A transistor with a channel of one square micrometre, made of monolayer MoS₂, lies on silicon dioxide. Defects in the oxide capture electrons from the channel and release them again, so the number of trapped electrons fluctuates. The spectrum $S$ of that number, at frequency $\nu$, was calculated from a model with typical or chosen trap parameters, spread evenly in depth and energy. In one version a trap's relaxation time $\tau$ doesn't depend on its energy; in the other it is the capture rate $r_c$ that doesn't. The two are matched so that, at each depth, $\tau$ in the first version equals $1/r_c$ in the second. The examiner lays the result on the table and asks for something that neither panel plots: the total variance of the trapped number.

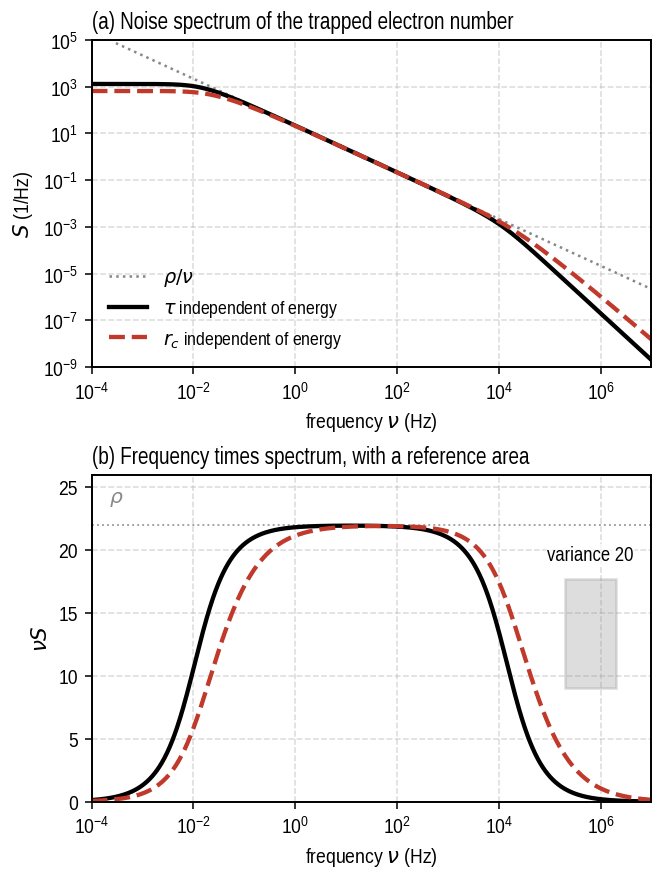

**Examiner:** Start with the solid curve. Which panel will you use?

**Student:** Panel (b). The variance is the integral of $S$ over frequency, and

$$\int S\,d\nu=\int \nu S\,d(\ln\nu).$$

With a logarithmic frequency axis, equal areas in (b) are therefore equal contributions to the variance. That isn't so in (a), where the vertical axis is logarithmic too.

**Examiner:** And the grey box?

**Student:** It sets the scale. It is one decade wide and stands for a variance of 20. If I stretch it upwards from its own height to the height of the dotted line, its variance grows in the ratio of the two heights. From the axis I get about 50 for each decade at full height.

**Examiner:** The solid curve has sloping sides. Where do you measure its width?

**Student:** At half the height of the dotted line. Each flank is an arctangent in frequency, and on a logarithmic axis that is antisymmetric about its midpoint. The foot outside the half-height point fills the missing shoulder inside it. Between the two points I count slightly more than six decades, so the variance is a little over 300.

**Examiner:** What does that mean in electrons?

**Student:** The square root is between 17 and 18, so that is the typical excursion of the trapped number about its mean.

**Examiner:** Now the dashed curve. What is its variance?

**Student:** In panel (a), at the far left, the dashed plateau lies at half the level of the solid one. That is where the spectrum is strongest, and over the middle the curves coincide. So I'd say the variance is roughly half, about 150.

**Examiner:** Find that plateau in panel (b). How much area does the solid curve have to the left of $10^{-2}$ Hz?

**Student:** Only the foot of the left flank. It's less than one grey box, out of more than fifteen for the whole curve. So halving the plateau can't remove 150. The spectrum is high there, but the band is only a hundredth of a hertz wide.

**Examiner:** Then follow both flanks, and give me the change in grey boxes.

**Student:** On the left the dashed curve runs inside the solid one. At half height the gap is about 0.4 of a decade, and at 50 per decade the strip between them holds about 20, so one box is lost. On the right the dashed curve runs outside, displaced by about the same distance. One box is gained. The variance stays a little over 300.

**Examiner:** Is that a coincidence of the parameters?

**Student:** No. A trap that is filled for a fraction $f$ of the time has variance $f(1-f)$, however quickly it switches. The two versions give the traps the same filling and different speeds. Changing the speed moves a trap's contribution along the frequency axis but leaves its area alone.

**Examiner:** Why does everything move to the right, and nothing to the left?

**Student:** That follows from how the versions are matched. Behind the solid curve, every trap at a given depth relaxes at the rate $r_c$. Behind the dashed one, the relaxation rate is the sum of the capture rate, which is the same $r_c$, and the emission rate. Emission can only add, so the relaxation time falls from $1/r_c$ to $f/r_c$, and each contribution shifts towards higher frequency. The shift is largest for traps well above the Fermi level, which empty soon after they have been filled. Had the two relaxation times been matched at the Fermi level instead, traps below it would have moved to the left.

**Examiner:** Suppose an experiment records only from 1 to 100 Hz. How much of the variance does it catch?

**Student:** Two decades at nearly full height, so about 100, which is a third. And the two curves almost coincide there, so such a record would hardly tell the two versions apart. The flanks would.

**Examiner:** Last question. Use your total to set a lower limit on the number of traps.

**Student:** The traps are independent, so their variances add. The most that one trap can supply is $\tfrac14$, when it is filled half the time. A total a little over 300 then needs at least

$$4\times 300=1200$$

traps. That limit would be reached only if all of them sat exactly at the Fermi level. Here they are spread in energy, and most are nearly always full or nearly always empty, so the model must contain more.

**Examiner:** So from an area you have counted defects.

**Student:** From below, yes. And the limit is the same for both curves, because it depends on the area and not on where the flanks stand.